# Gallium carried over into InAlN: the depth profile

**Lecturer:** Take one InAlN layer in a mirror that repeats InAlN and GaN. At time $t=0$ the gallium supply is shut and the indium and aluminium supplies are opened. Gallium still reaches the film, because deposits left on the reactor walls by the GaN step release it. We want $y(z)$, the fraction of group-III sites that hold gallium at height $z$. Height is counted upward from the lower interface, so $z=0$ is where the InAlN step begins.

**Student:** The wall releases atoms and the film gains thickness. How can the two be added?

**Lecturer:** By a choice of units. Let $F_\mathrm{Ga}$ be the number of gallium atoms built into the film per area and time, and $F_M$ the same number for indium and aluminium together. Let $n$ be the number of group-III atoms per volume of film. I define

$$q=\frac{F_\mathrm{Ga}}{n},\qquad R=\frac{F_M}{n}.$$

Both are now thicknesses per time. These are the premises for the InAlN step:

1. The density $n$ is the same for every composition that occurs in the layer.
2. The rate $R$ is constant and does not depend on the gallium that arrives.
3. The walls hold a store of gallium, and each stored atom has the same probability per time, $1/s$, of being released. The store is not refilled during the InAlN step, and the time of flight from wall to film is set to zero.
4. An atom built into the film stays at its height: it neither diffuses nor desorbs. The film is uniform across its area.

I count in the store the gallium that will end in a film, and I express it as a thickness $M$, that is, atoms per film area divided by $n$.

## The source

**Student:** Why an exponential in time? A wall deposit could empty in some other way.

**Lecturer:** The exponential follows from premise 3. Equal release probability for each atom means

$$\frac{dM}{dt}=-\frac{M}{s},\qquad M(t)=M_0\,e^{-t/s},$$

with $M_0$ the store at $t=0$. What leaves the store enters the film, so

$$q(t)=-\frac{dM}{dt}=Q\,e^{-t/s},\qquad Q=\frac{M_0}{s}.$$

A different release law would replace this $q(t)$ and everything that rests on it.

## Fraction and height, both as functions of time

**Lecturer:** In a short time $dt$ the film gains $q\,dt$ of gallium-bearing thickness and $R\,dt$ of the rest. The gallium fraction of the material laid down at time $t$ is therefore

$$y=\frac{q}{R+q}=\frac{Q\,e^{-t/s}}{R+Q\,e^{-t/s}}. \tag{1}$$

**Student:** Then I convert time to height with $z=Rt$, since $R$ is the growth rate?

**Lecturer:** $R$ is the part of the growth rate that indium and aluminium supply. By premise 1 a gallium atom takes up as much volume as they do, so the surface rises at $R+q$:

$$z(t)=\int_0^t\left(R+Q\,e^{-t'/s}\right)dt'=Rt+Qs\left(1-e^{-t/s}\right). \tag{2}$$

By premise 4 the material laid down at time $t$ is still found at height $z(t)$. Equations (1) and (2) together are thus the profile, with $t$ as its parameter.

**Student:** What happens to the indium and aluminium fractions?

**Lecturer:** If indium makes up a constant share $x$ of $R$, the site fractions are $x(1-y)$ for indium, $(1-x)(1-y)$ for aluminium and $y$ for gallium. They add up to one, and the ratio of indium to aluminium is the same at every height.

## Removing the time

**Student:** A profile with a hidden parameter is hard to compare with a plot against height. Can you solve for $y(z)$?

**Lecturer:** Yes. First, $dz/dt=R+q>0$, so each height belongs to one time and the elimination is unambiguous. Define two constants and one variable:

$$g=\frac{Q}{R},\qquad L=Rs,\qquad u=\frac{q}{R}=g\,e^{-t/s}.$$

Dividing numerator and denominator of (1) by $R$ gives

$$y=\frac{u}{1+u}.$$

Next divide (2) by $L$. Since $Qs/L=g$ and $t/s=\ln(g/u)$,

$$\frac{z}{L}=\ln\frac{g}{u}+g-u. \tag{3}$$

Collect the terms in $u$ on one side, $\ln u+u=\ln g+g-z/L$, and take the exponential:

$$u\,e^{u}=g\,e^{\,g-z/L}.$$

For $u\ge 0$ the function $u\,e^u$ rises strictly from zero without bound, so it has an inverse there. That inverse is the Lambert function $W$, and

$$y(z)=\frac{u}{1+u},\qquad u=W\!\left(g\,e^{\,g-z/L}\right). \tag{4}$$

**Student:** Let me test it at $z=0$. The argument becomes $g\,e^g$, so $u=g$ and $y=g/(1+g)=Q/(R+Q)$. That agrees with (1) at $t=0$.

**Lecturer:** It does, and (4) was obtained without assuming that $g$ is small.

## Over what length does the gallium decay?

**Student:** The source decays over the time $s$ and the film grows at about $R$. So the decay length should be $Rs$, and I don't see what the Lambert function adds.

**Lecturer:** Compute the local decay length and compare. Differentiating (3) with respect to $u$ gives

$$\frac{1}{L}\frac{dz}{du}=-\frac{1}{u}-1,\qquad\text{so}\qquad \frac{du}{dz}=-\frac{1}{L}\,\frac{u}{1+u}.$$

Since $dy/du=1/(1+u)^2$ and $1-y=1/(1+u)$,

$$\frac{dy}{dz}=-\frac{1}{L}\,\frac{u}{(1+u)^3}=-\frac{y\,(1-y)^2}{L}. \tag{5}$$

The local decay length is therefore

$$-\frac{y}{dy/dz}=\frac{L}{(1-y)^2}.$$

It exceeds $L$ wherever gallium is present, and it tends to $L$ as $y$ tends to zero. At the interface it equals $L(1+g)^2$.

**Student:** Why should the profile be stretched near the interface? The source there decays no more slowly than elsewhere.

**Lecturer:** Two effects act there, and each contributes one factor $1/(1-y)$. The surface rises at $R+q=R/(1-y)$, so a given time covers more height. And gallium stands in the denominator of (1) too: when $q$ falls by a small relative amount, $y$ falls by that amount times $1-y$.

**Student:** Then in what sense is $Rs$ the decay length of the whole profile?

**Lecturer:** In the limit $Q\ll R$, and we can bracket the profile to prove it. Rewrite (3) as

$$u=g\,e^{-z/L}\,e^{\,g-u}.$$

Because $0<u\le g$, the last factor lies between $1$ and $e^g$. The factor $1/(1+u)$ that turns $u$ into $y$ lies between $1/(1+g)$ and $1$. Multiplying the bounds,

$$\frac{g}{1+g}\,e^{-z/L}\;\le\; y(z)\;\le\; g\,e^{g}\,e^{-z/L}. \tag{6}$$

As $g\to0$, both $1/(1+g)$ and $e^g$ tend to one. The ratio of $y$ to $g\,e^{-z/L}$ then tends to one at all heights together, and

$$y(z)\simeq\frac{Q}{R}\,e^{-z/(Rs)}\qquad(Q\ll R). \tag{7}$$

**Student:** Suppose $g$ is not small, but I look far above the interface, where the gallium is dilute. May I use (7) there?

**Lecturer:** You may use its decay length, but its prefactor must change. Far up, $u\to0$, so $e^{g-u}\to e^g$ and

$$y(z)\simeq g\,e^{g}\,e^{-z/L}\qquad(z\gg L,\ \text{any fixed } g). \tag{8}$$

**Student:** Where does the extra $e^g$ come from, if the film up there hardly contains gallium?

**Lecturer:** From the gallium further down. At late times (2) reads $z\simeq Rt+Qs$: the early gallium has lifted the surface by $Qs$. A given height is therefore reached earlier by the time $Qs/R=gs$, when the source is stronger by the factor $e^g$. If you draw the tail on a logarithmic scale and extend its straight line back to $z=0$, you read $g\,e^g$, from which $g$ follows as $W$ of the reading.

## The total dose

**Student:** For the dose I would integrate the fraction over time and multiply by the growth rate $R$. With $\tau=t/s$ that gives

$$Rs\int_0^\infty\frac{g\,e^{-\tau}}{1+g\,e^{-\tau}}\,d\tau=Rs\,\ln(1+g).$$

This is not $Qs$. Does the dose $Qs$ then require small $Q$?

**Lecturer:** Your integral is evaluated correctly, but it is not the dose. The dose is the fraction summed over height, and a step in height is $dz=(R+q)\,dt$, not $R\,dt$. With the right step the denominator of (1) cancels:

$$\int_0^\infty y\,dz=\int_0^\infty\frac{q}{R+q}\,(R+q)\,dt=\int_0^\infty q\,dt=Qs. \tag{9}$$

No condition on $Q/R$ entered. The dose per area, as a number of atoms, is $nQs$. Since $Qs=M_0$, equation (9) also states that the whole store ends in the film.

**Student:** And my expression approaches yours when $g$ is small, because $\ln(1+g)\simeq g$ and $Rs\,g=Qs$.

**Lecturer:** Correct. For any $g>0$ it lies below $Qs$, since $\ln(1+g)<g$.

**Student:** The integral runs to infinite height, while a mirror layer ends. What does a real recipe with an InAlN step of length $a$ receive?

**Lecturer:** Stop the time integral at $a$. The layer receives

$$D=\int_0^a q\,dt=Qs\left(1-e^{-a/s}\right), \tag{10}$$

and (2) gives its thickness as

$$d=Ra+D. \tag{11}$$

A layer timed to reach the thickness $Ra$ comes out thicker by the gallium it received. Its mean gallium fraction is $D/d$. The remainder $Qs\,e^{-a/s}$ is still on the walls when the next GaN step starts.

## Many periods

**Student:** That remainder worries me. If each period leaves gallium behind, the store should grow from period to period, and $Q$ with it. Your single $Q$ could not describe a mirror.

**Lecturer:** We need one more premise to decide that.

5. During each GaN step, of length $b$, the store is filled at a constant rate $P$ and releases with the same time $s$. The store is empty before the first GaN step.

In the GaN step

$$\frac{dM}{dt}=P-\frac{M}{s}.$$

The difference $M-Ps$ then decays as $e^{-t/s}$, so a store that starts the GaN step at $M_i$ ends it at

$$M_i\,e^{-b/s}+Ps\left(1-e^{-b/s}\right).$$

Let $M_n$ be the store at the start of the $n$th InAlN step. During that step it falls to $M_n\,e^{-a/s}$, and this is the $M_i$ of the following GaN step. Hence

$$M_{n+1}=\rho\,M_n+Ps\left(1-e^{-b/s}\right),\qquad \rho=e^{-(a+b)/s}.$$

**Student:** Each period adds the same amount. Why does the sum not run away?

**Lecturer:** Because each period also multiplies the old store by $\rho<1$. Setting $M_{n+1}=M_n=M_*$ gives the store that repeats itself:

$$M_*=Ps\,\frac{1-e^{-b/s}}{1-\rho}.$$

Subtracting this fixed point from the recursion leaves $M_{n+1}-M_*=\rho\,(M_n-M_*)$. The first InAlN step starts with $M_1=Ps(1-e^{-b/s})=(1-\rho)M_*$, so

$$M_n=M_*\left(1-\rho^{\,n}\right). \tag{12}$$

The store does grow, as you said, but toward a finite limit. In the repeating state every InAlN layer has the same profile, with

$$Q=\frac{M_*}{s}=P\,\frac{1-e^{-b/s}}{1-e^{-(a+b)/s}}. \tag{13}$$

For the $n$th layer, multiply this $Q$ by $1-\rho^{\,n}$ and use (4) as before.

## One mirror, in numbers

**Student:** Put numbers in. I want to see whether the simple exponential would have done.

**Lecturer:** Take a model mirror whose recipe has InAlN steps of $a=$ 800 s and GaN steps of $b=$ 400 s. The other three parameters are assumed: a rate $R=$ 0.05 nm/s from indium and aluminium, a release time $s=$ 300 s, and a filling rate $P=$ 0.02 nm/s. The results belong to this model.

Equation (13) gives $Q=$ 0.0150 nm/s in the repeating state, so $g=$ 0.300. The length $L=Rs$ is 15 nm.

**Student:** And the first layer of the mirror, before the state repeats?

**Lecturer:** By (12) its store is 98.2 percent of the repeating one. For a layer in the repeating state, (4) and (7) give these gallium fractions:

| Height $z$ (nm) | $y$ from (4), percent | $g\,e^{-z/L}$ from (7), percent |
|---|---|---|
| 0 | 23.1 | 30.0 |
| 10 | 14.9 | 15.4 |
| 20 | 8.83 | 7.91 |
| 40 | 2.67 | 2.08 |

**Student:** The simple exponential starts too high and ends too low.

**Lecturer:** Both signs follow from the derivation. At the interface the fraction is $g/(1+g)$, which is below $g$. In the tail the prefactor is $g\,e^g$, which is above $g$.

The step from the full profile (4) to its two limits, (7) and (8), is drawn here against height for the repeating state, with $g=$ 0.300 and $L=$ 15 nm held fixed. The simple exponential (7) crosses the full profile between 10 and 20 nm and runs below it from there on. The tail form (8) lies above the full profile and closes in on it toward the top of the layer.

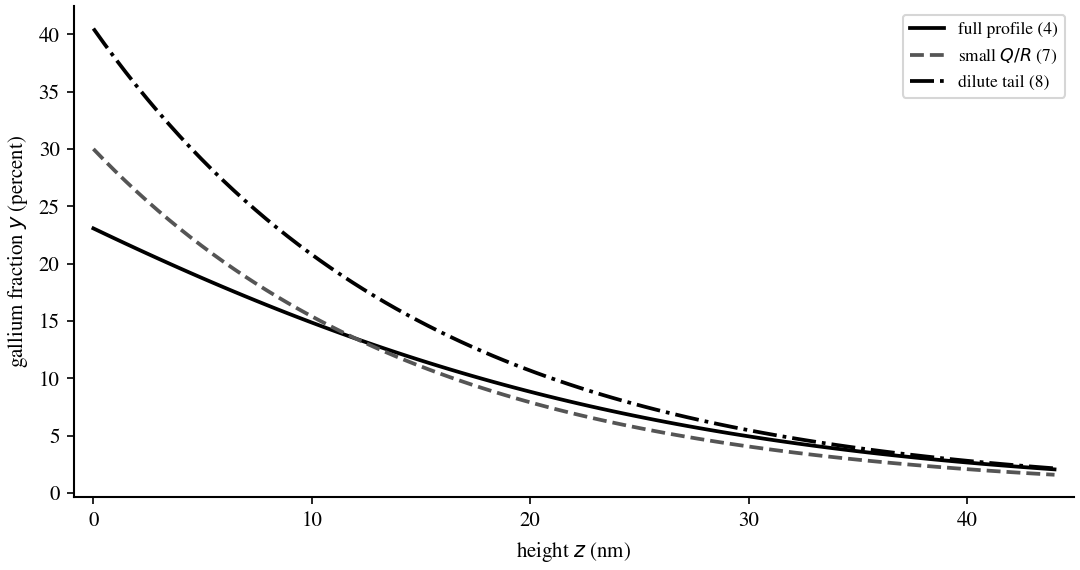

**Student:** How far up must I go before the fraction has fallen to $1/e$ of its interface value?

**Lecturer:** Set $y_e=g/[e(1+g)]$, convert it with $u_e=y_e/(1-y_e)$, and insert $u_e$ in (3). The height is 20.7 nm. It is larger than $L$, as the local decay length $L/(1-y)^2$ requires.

**Student:** And the dose?

**Lecturer:** The store at the start of the step is $Qs=$ 4.50 nm. By (10) the layer receives $D=$ 4.19 nm of it before the step ends, and the rest stays on the walls. Indium and aluminium alone would give $Ra=$ 40 nm, so by (11) the layer is $d=$ 44.2 nm thick. That is 10.5 percent more than $Ra$. The mean gallium fraction $D/d$ is 9.48 percent, and the fraction at the top of the layer is 2.04 percent.